# Purging ammonia from a one-micrometre hole whose wall re-adsorbs it

## Problem

A vapour etch step has left ammonium fluorosilicate at the closed end of a cylindrical hole one micrometre deep. The wafer is heated, and the salt is taken to decompose at a constant rate by

$$\mathrm{(NH_4)_2SiF_6 \rightarrow 2\,NH_3 + 2\,HF + SiF_4}.$$

On its way to the mouth of the hole, an NH₃ molecule can stick to the side wall and leave it again many times. When the salt is used up, a purge step has to remove the NH₃ that is still inside.

The entries marked "assumed" below define a model wall, deposit and gas. The results that rest on them belong to this model.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Hole depth | $L$ | 1000 nm | given |
| Hole diameter | $d$ | 20 nm | given |
| Temperature of wall and gas | $T$ | 400 K | given |
| Mass of NH₃ | $m$ | 17.03 amu | given |
| Purge gas pressure | $p$ | 100 Pa | given |
| Fraction of NH₃ allowed to remain | $f$ | 0.001 | given |
| Time budget for the purge | $t_b$ | 1 s | given |
| Sticking probability per wall hit | $s$ | 0.1 | assumed |
| Prefactor of the surface stay | $\tau_0$ | 10⁻¹³ s | assumed |
| Desorption energy | $E$ | 0.8 eV | assumed |
| Density of adsorption sites | $\sigma_\mathrm{max}$ | 5 nm⁻² | assumed |
| Collision diameter of gas molecules | $\delta$ | 0.4 nm | assumed |
| Formula units of salt per hole | $N_0$ | 10000 | assumed |
| Duration of the decomposition | $t_\mathrm{dec}$ | 10 s | assumed |

Work with the following premises, which set the range of validity of the results.

1. Molecules fly in straight lines from wall to wall, without collisions in the gas.
2. A molecule that leaves the side wall, whether it has stuck or not, does so with the cosine law of directions and with thermal speeds at $T$, independently of its previous flight.
3. At each hit a molecule sticks with probability $s$; otherwise it leaves at once. A stuck molecule stays in place and desorbs at the rate $1/\tau$, where $\tau=\tau_0\exp(E/k_BT)$ is the mean stay per sticking event and $k_B$ is Boltzmann's constant.
4. Neither $s$ nor $\tau$ depends on coverage. NH₃ is not consumed on the wall and does not recombine with the other products.
5. The hole is long, $L\gg d$, and motion along it is described as diffusion with the coefficient of an infinitely long tube. The coordinate $z$ runs from the closed end, $z=0$, to the mouth, $z=L$.
6. The closed end reflects NH₃ without holding it. The purge gas keeps the NH₃ density at the mouth at zero.

**Find:**

- (a) the mean thermal speed and the diffusion coefficient of NH₃ in the hole;
- (b) the mean time that a molecule released at the closed end needs to escape;
- (c) the condition under which the stays on the wall outweigh the flights;
- (d) the amount of NH₃ in the hole during the decomposition, and the highest wall coverage;
- (e) the purge time that reduces this amount to the fraction $f$;
- (f) the temperature at which the purge fits the budget $t_b$, and the effect of changing the hole or the wall.

## Solution

### (a) Speed and diffusion coefficient

The mean speed of a Maxwell distribution is

$$v=\sqrt{\frac{8k_BT}{\pi m}}.$$

With $k_BT$ = 5.52 × 10⁻²¹ J = 0.0345 eV and $m$ = 2.83 × 10⁻²⁶ kg, this gives $v$ = 705 m/s. One metre per second is one nanometre per nanosecond, so the same number serves for lengths in nm and times in ns.

To check premise 1, treat all gas molecules as hard spheres of one mass and of diameter $\delta$. Kinetic theory then gives the mean free path

$$\Lambda=\frac{k_BT}{\sqrt2\,\pi\delta^2p}.$$

At 100 Pa, $\Lambda$ = 7.77 × 10⁻⁵ m. This is 77.7 times the depth of the hole and 3880 times its diameter, in keeping with the premise.

The diffusion coefficient follows from the statistics of a single flight. Describe the direction of departure from the wall by two angles: $\psi$ is the angle to the hole axis, and $\beta$ is the angle between the inward normal and the projection of the flight on the cross-section. The cosine of the angle to the normal is $\sin\psi\cos\beta$, and the element of solid angle is $\sin\psi\,d\psi\,d\beta$. The normalised cosine law is therefore

$$dP=\frac{1}{\pi}\sin^2\psi\,\cos\beta\;d\psi\,d\beta,\qquad 0<\psi<\pi,\quad -\frac{\pi}{2}<\beta<\frac{\pi}{2}.$$

In the cross-section the flight is a chord of length $d\cos\beta$. Its full length is $\ell=d\cos\beta/\sin\psi$, and its step along the axis is $\Delta z=d\cos\beta\cot\psi$. The mean step vanishes by symmetry, and the other two averages that we need are

$$\langle\ell\rangle=\frac{d}{\pi}\int_0^\pi\sin\psi\,d\psi\int_{-\pi/2}^{\pi/2}\cos^2\beta\,d\beta=d,$$

$$\langle\Delta z^2\rangle=\frac{d^2}{\pi}\int_0^\pi\cos^2\psi\,d\psi\int_{-\pi/2}^{\pi/2}\cos^3\beta\,d\beta=\frac{2d^2}{3}.$$

Molecules leaving a wall are counted by their flux. If $g(u)$ is the Maxwell distribution of the speed $u$, their speeds follow $u\,g(u)/v$, and the mean of $1/u$ over this distribution is $1/v$. Speed and direction are independent, so a flight lasts $d/v$ on average:

$d/v$ = 20 nm / (705 nm/ns) = 0.0284 ns.

A random walk of independent steps has a diffusion coefficient equal to the mean square step divided by twice the mean time per step. Counting the time spent in flight gives the Knudsen coefficient

$$D=\frac{\langle\Delta z^2\rangle}{2\,d/v}=\frac{vd}{3}. \tag{1}$$

Here $D$ = (705 nm/ns × 20 nm)/3 = 4700 nm²/ns, or 4.70 × 10⁻⁶ m²/s.

### (b) Mean escape time

Let $n(z,t)$ be the number of NH₃ molecules per volume in the gas and $\sigma(z,t)$ the number per area on the side wall. Both are averages over many identical holes. The cross-section is $A=\pi d^2/4$, and the wall area per hole volume is $\pi d/A=4/d$.

The gas strikes the wall with the flux $nv/4$, of which the fraction $s$ sticks. The wall balance is

$$\frac{\partial\sigma}{\partial t}=\frac{s\,v}{4}\,n-\frac{\sigma}{\tau}. \tag{2}$$

The total number of molecules per hole volume is $c=n+4\sigma/d$. Stuck molecules do not move, so the flux along the hole is $-D\,\partial n/\partial z$, and conservation of molecules reads

$$\frac{\partial}{\partial t}\left(n+\frac{4\sigma}{d}\right)=D\,\frac{\partial^2n}{\partial z^2}. \tag{3}$$

Release one molecule at $z=0$ into an empty hole at $t=0$. The probability that it is still inside at time $t$ is $S(t)=A\int_0^L c\,dz$. Its escape time has the probability density $-dS/dt$, and an integration by parts turns the mean of that time into

$$t_\mathrm{esc}=\int_0^\infty S\,dt=A\int_0^L\left(\bar n+\frac{4\bar\sigma}{d}\right)dz. \tag{4}$$

The bars denote integrals over all time, $\bar n(z)=\int_0^\infty n\,dt$ and $\bar\sigma(z)=\int_0^\infty\sigma\,dt$. We can find these two functions without solving for the time dependence.

**The wall.** It is empty at the start and empty at the end, so the left side of Eq. (2) integrates to zero. This leaves

$$\bar\sigma=\frac{s\tau v}{4}\,\bar n. \tag{5}$$

**The gas.** The molecule starts below every cross-section and ends beyond it, so the net number of crossings of each is one: $-AD\,d\bar n/dz=1$. With $\bar n(L)=0$ from premise 6,

$$\bar n=\frac{L-z}{AD}. \tag{6}$$

Putting Eqs. (5) and (6) into Eq. (4) gives

$$t_\mathrm{esc}=\frac{L^2}{2D}\,(1+R),\qquad R=\frac{s\tau v}{d}. \tag{7}$$

The pure number $R$ is the ratio of the time spent on the wall to the time spent in flight. With $D$ from Eq. (1), the result is

$$\boxed{\,t_\mathrm{esc}=t_\mathrm{gas}+t_\mathrm{wall}=\frac{3L^2}{2vd}+\frac{3s\tau L^2}{2d^2}\,} \tag{8}$$

In the first term, m² divided by (m/s × m) is a time. In the second, the time $\tau$ is multiplied by pure numbers.

Equation (8) can also be read as a count. The total flight time divided by the time per flight is the mean number of wall hits,

$$N=\frac{t_\mathrm{gas}}{d/v}=\frac{3}{2}\left(\frac{L}{d}\right)^2.$$

Each hit costs one flight and an average stay of $s\tau$, so that $t_\mathrm{esc}=N\,(d/v+s\tau)$.

**Numbers.** The aspect ratio is $L/d$ = 50, and $E/k_BT$ = 23.21. Then:

- $\tau$ = 10⁻¹³ s × exp(23.21) = 1.20 ms;
- $N$ = (3/2) × (50)² = 3750 hits, of which $sN$ = 375 end in sticking;
- $t_\mathrm{gas}$ = 3 × (1000 nm)² / (2 × 705 nm/ns × 20 nm) = 106 ns;
- $t_\mathrm{wall}$ = 375 × 1.20 ms = 0.450 s.

The mean escape time is $t_\mathrm{esc}$ = **0.450 s**. Because of re-adsorption it is 375 times the length of a single stay on the wall.

**A closed end that also adsorbs.** Suppose that the closed end has the same $s$ and $\tau$ as the side wall. It returns every molecule that it takes, so Eq. (6) is unchanged, and Eq. (4) gains the term $A\bar\sigma(0)=3s\tau L/(4d)$. This is the fraction $d/(2L)$ of $t_\mathrm{wall}$, here 1.0 %. The remaining parts keep the reflecting end of premise 6.

### (c) When the wall dominates

The two terms of Eq. (8) share the factor $N$. The wall term is therefore the larger one when

$$s\tau>\frac{d}{v},\qquad\text{that is,}\qquad R>1. \tag{9}$$

The depth does not enter this condition: it compares the average stay per hit with the duration of one flight. In our hole $s\tau$ = 1.20 × 10⁵ ns and $d/v$ = 0.0284 ns, so $R$ = 4.23 × 10⁶ and the wall dominates.

The two terms are equal at the stay $\tau^*=d/(sv)$ = 0.284 ns. At fixed $s$, $\tau_0$ and $T$, this corresponds to the desorption energy

$$E^*=k_BT\,\ln\frac{d}{s\,v\,\tau_0}.$$

The value is $E^*$ = 0.0345 eV × 7.95 = 0.274 eV. On any model wall with a larger desorption energy, the molecule spends more time stuck than flying.

### (d) Inventory and coverage during the decomposition

Each formula unit gives two NH₃ molecules, so the source at the closed end delivers

$Q=2N_0/t_\mathrm{dec}$ = 2 × 10000 / (10 s) = 2000 molecules per second.

Equations (2) and (3) are linear, so a constant source acts as a sum of single releases at all earlier times. The densities at time $t$ are $Q$ times the single-molecule densities integrated from zero to $t$. They rise steadily towards the limits $Q\bar n$ and $Q\bar\sigma$, which form the steady state:

$$n(z)=\frac{Q\,(L-z)}{AD},\qquad \sigma(z)=\frac{s\tau v}{4}\,n(z). \tag{10}$$

Both profiles fall linearly from the closed end to the mouth. By Eq. (4), the number of molecules in the hole is

$$M=Q\,t_\mathrm{esc}. \tag{11}$$

This gives $M$ = 2000 s⁻¹ × 0.450 s = **901 molecules**. The gas holds $Q\,t_\mathrm{gas}$ = 2.13 × 10⁻⁴ of a molecule on average, and the rest sit on the wall. Part (e) confirms that the steady state is reached within $t_\mathrm{dec}$.

The densities are highest at the closed end. With $A$ = 3.14 × 10⁻¹⁶ m², Eq. (10) gives $n(0)$ = 1.35 × 10¹⁸ m⁻³. By the ideal gas law this is a partial pressure of 0.00748 Pa, less than a thousandth of the purge gas pressure used for the mean free path. The wall density there is

$$\sigma(0)=\frac{3\,Q\,s\tau L}{\pi d^3}.$$

Its value is $\sigma(0)$ = 0.0287 nm⁻², and the highest coverage is $\sigma(0)/\sigma_\mathrm{max}$ = **0.57 %**. Fewer than one site in a hundred is occupied anywhere in the hole, in keeping with the coverage-independent $s$ and $\tau$ of premise 4.

### (e) Purge time

The purge time is set by the last fraction $f$ of the inventory, so it requires the whole decay curve. Reset the clock to $t=0$ at the moment when the salt is used up.

For a profile that decays as $e^{-\kappa t}$, Eq. (2) gives

$$\sigma=\frac{s\tau v}{4}\,\frac{n}{1-\kappa\tau}.$$

We add the premise $\kappa\tau\ll1$, which means that wall and gas are in local equilibrium, and check it below for the mode that sets the purge time. Then $c=(1+R)\,n$, and Eq. (3) becomes a plain diffusion equation:

$$\frac{\partial c}{\partial t}=D_\mathrm{eff}\,\frac{\partial^2c}{\partial z^2},\qquad D_\mathrm{eff}=\frac{D}{1+R}. \tag{12}$$

Here $D_\mathrm{eff}$ = 1.11 × 10⁻¹² m²/s, and Eq. (7) can be written $t_\mathrm{esc}=L^2/(2D_\mathrm{eff})$.

With the source off, the boundary conditions are $\partial c/\partial z=0$ at $z=0$ and $c=0$ at $z=L$. The functions that satisfy both are $\cos[(2j+1)\pi z/2L]$ with $j=0,1,2,\dots$ By Eq. (12), mode $j$ decays at the rate $(2j+1)^2/t_1$, where

$$t_1=\frac{4L^2}{\pi^2D_\mathrm{eff}}=\frac{8}{\pi^2}\,t_\mathrm{esc}. \tag{13}$$

The slowest mode has $t_1$ = 0.365 s. For it, $\kappa\tau=\tau/t_1$ = 0.0033, which satisfies the premise of local equilibrium.

The starting profile is that of Eq. (10), $c=c_0(1-z/L)$, with $c_0$ the total density at the closed end. With $x=z/L$, its expansion coefficients are

$$2\int_0^1(1-x)\cos\frac{(2j+1)\pi x}{2}\,dx=\frac{8}{\pi^2(2j+1)^2}.$$

Each cosine integrates over the depth to $2L(-1)^j/[(2j+1)\pi]$, and the starting profile integrates to $c_0L/2$. The fraction of the inventory that remains at time $t$ is therefore

$$F(t)=\frac{32}{\pi^3}\sum_{j=0}^\infty\frac{(-1)^j}{(2j+1)^3}\,\exp\left[-\frac{(2j+1)^2\,t}{t_1}\right]. \tag{14}$$

The sum equals $\pi^3/32$ at $t=0$, so $F(0)=1$. Its terms alternate in sign and shrink, so keeping the first term alone makes an error smaller than the second. Setting the first term equal to $f$ gives the purge time

$$\boxed{\,t_p=\frac{8}{\pi^2}\,t_\mathrm{esc}\,\ln\frac{32}{\pi^3f}\,} \tag{15}$$

With the data of the problem,

$t_p$ = 0.365 s × 6.94 = **2.53 s**.

At that time the second term of Eq. (14) is 2.9 × 10⁻²⁶ times the first, which justifies dropping it. The purge lasts 5.62 mean escape times and leaves $fM$ = 0.90 molecules per hole on average. Each further factor of ten in cleanliness adds $t_1\ln10$ = 0.841 s. The same formula with $s=0$ gives 598 ns, so an estimate from Knudsen diffusion alone would be too short by the factor $1+R$.

Equation (14) also describes the filling of the hole during the decomposition. The difference between the steady profile and the actual one obeys Eq. (12) without a source and starts from the same linear shape. The inventory therefore grows as $M\,[1-F(t)]$, with $t$ counted from the start of the release. After 10 s it falls short of $M$ by the fraction 1.3 × 10⁻¹², which confirms the steady state used as the starting point of the purge.

### (f) Meeting the time budget

The purge time of 2.53 s exceeds the budget of 1 s. By Eq. (15), the budget allows a mean escape time of

$t_\mathrm{req}$ = 1 s / 5.62 = 0.178 s.

Raise the temperature of both the decomposition and the purge, keeping $s$, $\tau_0$ and $E$ fixed. The flight term falls as $T^{-1/2}$, so it stays below the fraction 6.0 × 10⁻⁷ of $t_\mathrm{req}$ and can be dropped. Solving $Ns\tau_0\exp(E/k_BT_b)=t_\mathrm{req}$ for the required temperature gives

$$T_b=\frac{E}{k_B\,\ln\left[t_\mathrm{req}/(Ns\tau_0)\right]}. \tag{16}$$

With $E/k_B$ = 9284 K and a logarithm of 22.28, the result is $T_b$ = **417 K**, a rise of 17 K.

The table changes one quantity at a time in Eqs. (8) and (15). Every row uses the same premises and starts from its own steady state. The two lower desorption energies are further assumed values.

| Case | $t_\mathrm{gas}$ (ns) | $t_\mathrm{wall}$ (s) | $t_p$ (s) |
|---|---|---|---|
| Data of the problem | 106 | 0.450 | 2.53 |
| Diameter halved | 213 | 1.80 | 10.1 |
| Depth doubled | 425 | 1.80 | 10.1 |
| $T$ = 417 K | 104 | 0.178 | 1.00 |
| $E$ = 0.7 eV | 106 | 0.0248 | 0.139 |
| $E$ = 0.2 eV | 106 | 1.24 × 10⁻⁸ | 6.68 × 10⁻⁷ |

Halving the diameter and doubling the depth both multiply $t_\mathrm{wall}$ by four, because that term depends on the geometry through the aspect ratio alone. When $R\gg1$, holes of equal aspect ratio thus need equal purge times, whatever their absolute size.

Lowering the desorption energy from 0.8 eV to 0.7 eV shortens the wall term by a factor of 18.2. In the last row the energy lies below $E^*$, so the flights take longer than the stays and the larger term of Eq. (8) is the one proportional to $L^2/d$.

The plot below shows the purge time of Eq. (15) against $E$, together with the separate contributions of the flights and the wall stays, for the hole of the problem at $T$ = 400 K with $s$ = 0.1 and $\tau_0$ fixed. Well below $E^*$ = 0.274 eV, $t_p$ levels off at the Knudsen value of 598 ns; well above it, $t_p$ grows tenfold with every further 0.079 eV. At this temperature the purge fits the budget of 1 s for desorption energies up to 0.77 eV.

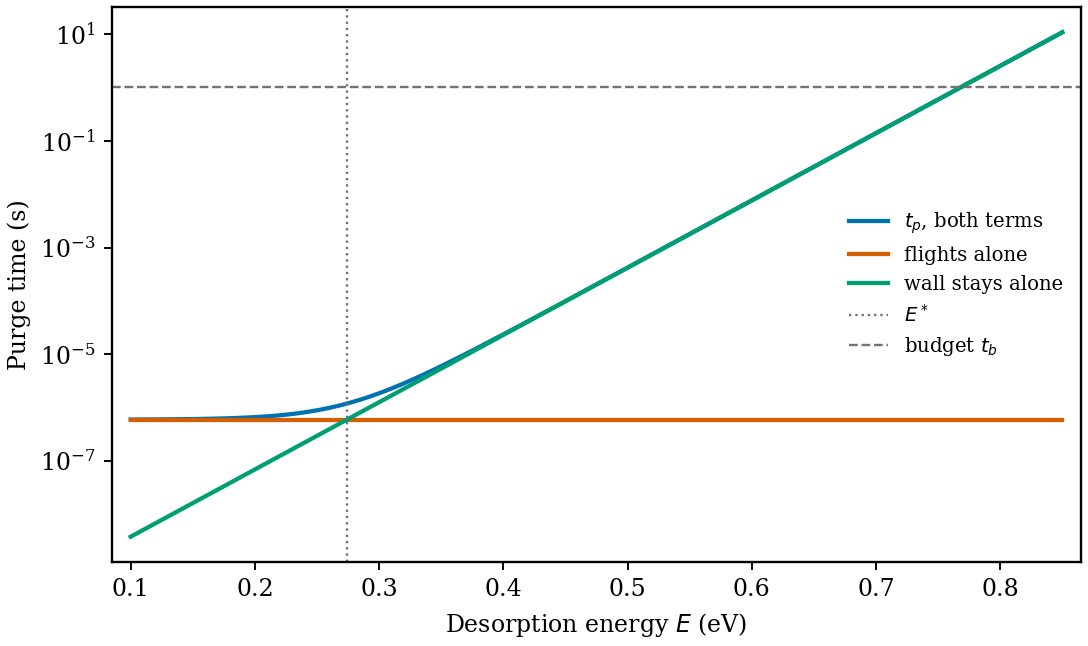

The pressure and flow of the purge gas appear in neither Eq. (8) nor Eq. (15). As long as the flights are free and the NH₃ density at the mouth is zero, changing them leaves the purge time as it is. For a given hole and target $f$ with $R\gg1$, the purge is shortened by reducing the product $s\tau$, through a higher temperature or a wall that binds NH₃ less often or less strongly.